Appendix: How a phase-field step responds when its relaxation time is left untuned

A.1 Model and conventions

A monolayer island on a (111) terrace decays by losing atoms to the surrounding terrace. In the diffusion-limited regime the step stays in local equilibrium with the adatoms beside it, and diffusion across the terrace sets the rate. A phase-field model replaces the sharp step by a smooth profile of width W and gives it a relaxation time τ. This appendix derives the choice of τ that restores local equilibrium, then asks how the simulated decay responds when one parameter or condition changes while τ keeps its old value.

The field φ is +1 on the island and −1 on the lower terrace. The adatom variable is u = Ω(c − c_eq), where c is the number of adatoms per area, c_eq its value in equilibrium with a straight step, and Ω the area per surface site. The model is

τ ∂φ/∂t = W²∇²φ + φ − φ³ + λu(1 − φ²)²,   (A1)
∂u/∂t = D∇²u − ½ ∂φ/∂t.   (A2)

A positive u drives the step outward. When a site passes from φ = −1 to φ = +1, the last term of (A2) removes one adatom per site. The diffusivity D is the same on both terraces and through the step, there is no additional barrier for crossing the step, and nothing is deposited or desorbed.

The island is a circle of radius R, defined by φ = 0, and V = dR/dt is negative during decay. The step energy is isotropic. The premises are W ≪ R and a capillary length d₀ ≪ R; the second allows ∂u/∂t to be dropped from (A2), so that the adatom field is quasi-static.

A.2 The adatom field inside the step

Let z = (r − R)/W. The static straight step obeys φ″ + φ − φ³ = 0, with the solution

φ₀ = −tanh(z/√2).

For a moving step ∂φ/∂t = −(V/W)φ′, the prime denoting d/dz. Across the narrow step region (A2) becomes

(D/W²)u″ + (V/2W)φ₀′ = 0.

No flux comes from the interior of the island, so u′ = 0 for z → −∞, and one integration gives u′ = (WV/2D)(1 − φ₀). A second integration gives

u = u_s + (WV/2D)[z + √2 ln(2 cosh(z/√2))].   (A3)

The bracket tends to zero deep inside the island and to 2z far outside. Hence u_s is the value that the outer diffusion field takes when it is continued to r = R, from either side. This is the concentration that a sharp-step description sees. The actual u within the profile differs from it by an amount proportional to WV/D, and this difference is the source of the correction sought.

A.3 The force balance and the cancellation

Multiply (A1) by φ′ and integrate over z. The terms φ″ + φ − φ³ combine into a total derivative that vanishes between φ = +1 and φ = −1. With φ₀ for the profile, what remains is

(W/R + τV/W) I = λ ∫ u(1 − φ₀²)²|φ₀′| dz.   (A4)

Three integrals of the static profile are needed:

I = ∫ φ₀′² dz = 2√2/3,
J = ∫ (1 − φ₀²)²|φ₀′| dz = 16/15,
M = ∫ √2 ln(2 cosh(z/√2)) (1 − φ₀²)²|φ₀′| dz = (47/60)√2 J.

For the last one, take s = φ₀ as the variable. Then ln(2 cosh(z/√2)) = ln 2 − ½ ln(1 − s²). Differentiating the beta function ∫(1 − s²)ⁿ ds, taken from −1 to 1, with respect to n at n = 2 gives ∫(1 − s²)² ln(1 − s²) ds = J(2 ln 2 − 47/30). The logarithms of 2 cancel.

The term linear in z in (A3) is odd and drops out of (A4). Solving for u_s gives

u_s = d₀/R + βV,
d₀ = aW/λ,
β = a[τ/(λW) − KW/D],   (A5)

with a = I/J = 5√2/8 and K = M/(2I) = 47/75, or a = 0.8839 and K = 0.6267.

The first part of β is the drag of the relaxing profile. The second part has the opposite sign. During decay, u within the profile lies below u_s, because V is negative in (A3). The step is therefore driven inward more strongly than u_s alone would suggest. The two parts cancel for

τ = KλW²/D,   (A6)

and then u_s = d₀/R, which is local equilibrium at a curved step.

The order of the result follows from parity. The first correction to φ₀ is driven by terms even in z, so it is itself even and its derivative is odd. It leaves I unchanged at first order. The integral J depends on the end values of φ alone. The expansion of the curvature about r = R contributes an odd term, which also integrates to zero. Thus (A5) includes the corrections of relative order W/R, and the terms left out are of relative order (W/R)².

A.4 Decay of one island

Let u = 0 on a surrounding circle of radius R_out, which represents a straight-step reservoir. The quasi-static field outside the island is u = u_s ln(R_out/r)/L, with L = ln(R_out/R). Conservation of atoms at the step gives V = −Du_s/(RL). Inserting (A5) and writing ℓ = Dβ leads to

V = −Dd₀/[R(RL + ℓ)].   (A7)

The length ℓ measures the departure from the diffusion-limited regime. A positive ℓ acts as an attachment resistance and slows the decay. A negative ℓ speeds it up, which corresponds to a negative kinetic coefficient. Relative to the diffusion-limited speed at the same D and d₀, the speed is

q = 1/[1 + ℓ/(RL)].   (A8)

When λ is set from the required capillary length by λ = aW/d₀, the kinetic length takes the form

ℓ = τDd₀/W² − aKW,   (A9)

and the matched relaxation time is τ = aKW³/(Dd₀). These two forms show how strongly each parameter enters.

A.5 Reference case

The reference is a model (111) surface of an fcc wiring metal at 300 K. Its parameters are assumed: a diffusion prefactor of 0.001 cm²/s, a diffusion barrier E_d = 0.10 eV, an adatom formation energy E_a = 0.55 eV, a site area Ω = 0.07 nm² and a step free energy γ = 0.2 eV/nm. All five are held independent of temperature. The adatom coverage at a straight step is taken as θ = exp(−E_a/k_BT), and the linearised Gibbs–Thomson relation gives

d₀ = θΩγ/(k_BT),

under the condition Ωγ/(k_BT) ≪ R. The numbers below belong to this model.

The island has R = 20 nm inside R_out = 100 nm, and the simulation uses W = 1 nm. Then D = 2.09 × 10⁻⁵ cm²/s and d₀ = 3.12 × 10⁻¹⁰ nm. The coupling is λ = 2.83 × 10⁹, and (A6) gives τ₀ = 0.850 s. The product that enters (A1) is λu_s = aW/R = 0.0442, so a large λ does not by itself mean a strong distortion of the profile.

With ℓ = 0 the step moves at |V| = 0.00101 nm/s. Integrating (A7) from R to a smaller radius R₁ gives the decay time

t = [G + ½ℓ(R² − R₁²)]/(Dd₀),
G = (R³/3)[ln(R_out/R) + 1/3] − (R₁³/3)[ln(R_out/R₁) + 1/3].   (A10)

For R₁ = 10 nm the reference time is 6600 s.

A.6 The question

Starting from the matched reference, change one item at a time and keep τ = τ₀ except where τ itself is changed:

(a) τ is doubled.
(b) W is doubled, with λ reset to preserve d₀.
(c) λ is doubled at the same W.
(d) The temperature is raised to 340 K, with λ reset to the new d₀.
(e) The temperature is lowered to 270 K, with λ reset to the new d₀.
(f) The island radius is halved, with R_out unchanged.

Does the island decay faster or slower than before, and does it still decay at its diffusion-limited speed?

A.7 Answer by reasoning

In the reference the two parts of ℓ have equal size b = aKW and opposite signs. Each change can be judged by what it does to these two parts.

(a) Doubling τ doubles the drag and leaves the opposing part alone. The balance tips to ℓ = +b, and the island decays more slowly. Neither D nor d₀ has changed, so the whole effect is an artefact of the step model.

(b) A wider profile raises the opposing part in proportion to W. The drag falls as 1/W² by (A9), since λ has also doubled. Thus ℓ = b/4 − 2b = −7b/4, and the island decays too fast. The matched τ would be eight times as long, because it scales as W³ at fixed d₀.

(c) Doubling λ does two things. It halves d₀ = aW/λ, and with it the driving force, so the speed should fall to about half. It also halves the drag, giving ℓ = −b/2, which raises the speed a little. The first effect is a change of the physical problem, namely a step with half the capillary length. The second is the kinetic artefact. The result is a decay slower than the reference, yet faster than half of it.

(d) Heating raises Dd₀, since both diffusion and adatom formation are activated. The physical decay accelerates by the factor

f = (T₀/T) exp[(E_d + E_a)(1/k_BT₀ − 1/k_BT)],

where T₀ is the reference temperature. By (A9) the drag grows by the same factor, while aKW stays fixed. Hence ℓ = (f − 1)b > 0. The island decays faster than in the reference, but more slowly than local equilibrium at the new temperature demands.

(e) Cooling makes f smaller than 1. The decay slows by nearly the factor f, and ℓ = (f − 1)b is now negative, so the simulated island is slightly too fast. This error is bounded: the drag cannot fall below zero, so ℓ cannot fall below −b. Heating has no corresponding bound on ℓ within (A9), and the response to temperature is therefore lopsided.

(f) The radius does not appear in (A6). The cancellation survives, ℓ remains zero, and the island still decays at its diffusion-limited speed. That speed itself rises because V is proportional to 1/(R²L). Halving R would give a factor of four if L were constant; the growth of L reduces it.

A.8 Answer by calculation

The unit of the kinetic length is b = 0.554 nm, to be compared with RL = 32.2 nm. Equations (A5), (A7) and (A8) give the following values. Here q compares the speed with the diffusion-limited speed for the changed parameters, and the last column compares it with the reference speed.

Change | ℓ (nm) | q | |V|/|V_ref|
(a) τ doubled | 0.554 | 0.9831 | 0.9831
(b) W doubled | −0.969 | 1.031 | 1.031
(c) λ doubled | −0.277 | 1.009 | 0.5043
(d) heated | 8.86 | 0.7842 | 13.33
(e) cooled | −0.516 | 1.016 | 0.06910
(f) R halved | 0 | 1 | 2.796

All signs agree with the reasoning. Doubling τ lowers the speed by 1.69 percent, while doubling W raises it by 3.10 percent. In case (c) the kinetic artefact recovers 0.868 percent of the halved speed.

Heating deserves a closer look. The physical factor is f = 17.0, but the simulated speed falls short of the diffusion-limited one by 21.6 percent. The time to shrink from 20 to 10 nm is 508 s instead of 388 s. Matching τ again at 340 K means dividing τ₀ by f, which gives 0.0500 s.

The shortfall also distorts an activation energy taken from the speeds at the two temperatures,

E_app = k_B ln(|V(T)|/|V(T₀)|)/(1/T₀ − 1/T).

For cases in local equilibrium at both temperatures this yields 0.6225 eV. With τ left at τ₀ it yields 0.5691 eV. The reduction is the contribution k_B ln q/(1/T₀ − 1/T), which is negative because q < 1. It reflects the unmatched relaxation time and no change in either assumed energy.

A limit explains where this distortion leads. Insert (A9) into (A7) and let Dd₀ grow at fixed τ, W and R. The speed rises toward

|V| → W²/(τR).   (A11)

Both D and d₀ have disappeared. The step then shrinks by the relaxation of its own profile under curvature, and adatom transport no longer limits it. For RL > b the speed stays below (A11) at every finite Dd₀. With τ = τ₀ this ceiling is 58.1 times the reference speed.

The limit (A11) is approached on heating, as the plot of |V|/|V_ref| against temperature shows for R = 20 nm, R_out = 100 nm and W = 1 nm, with λ reset to d₀ at each temperature. The curve for τ = τ₀ meets the diffusion-limited one at 300 K, where τ₀ is matched. At higher temperatures it falls increasingly behind and levels off below the ceiling, while the diffusion-limited speed continues to rise.

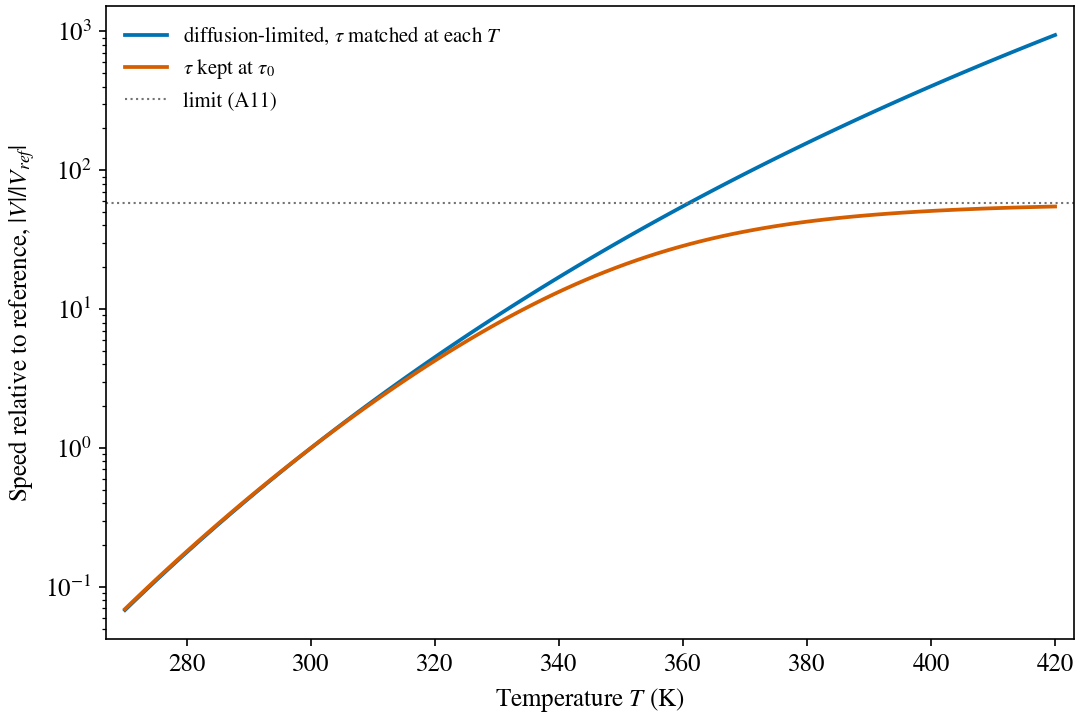

A.9 A combined check on the radius

Case (f) shows no kinetic artefact because the starting point was matched. If τ is first doubled, ℓ = b whatever the radius, and the shortfall 1 − q depends on ℓ/(RL). The derivative of RL with respect to R at fixed R_out is L − 1, which is positive for L > 1. A smaller island therefore suffers more. At 20 nm the shortfall is 1.69 percent, and at 10 nm it is 2.35 percent.

This separates two responses that a single speed measurement would mix. Changing the radius of a matched island tests diffusion and capillarity. Changing it for an unmatched island also changes the weight of ℓ. Under the premises of A.1, condition (A6) removes that weight for every radius at once, because K contains integrals of the static profile and no property of the island.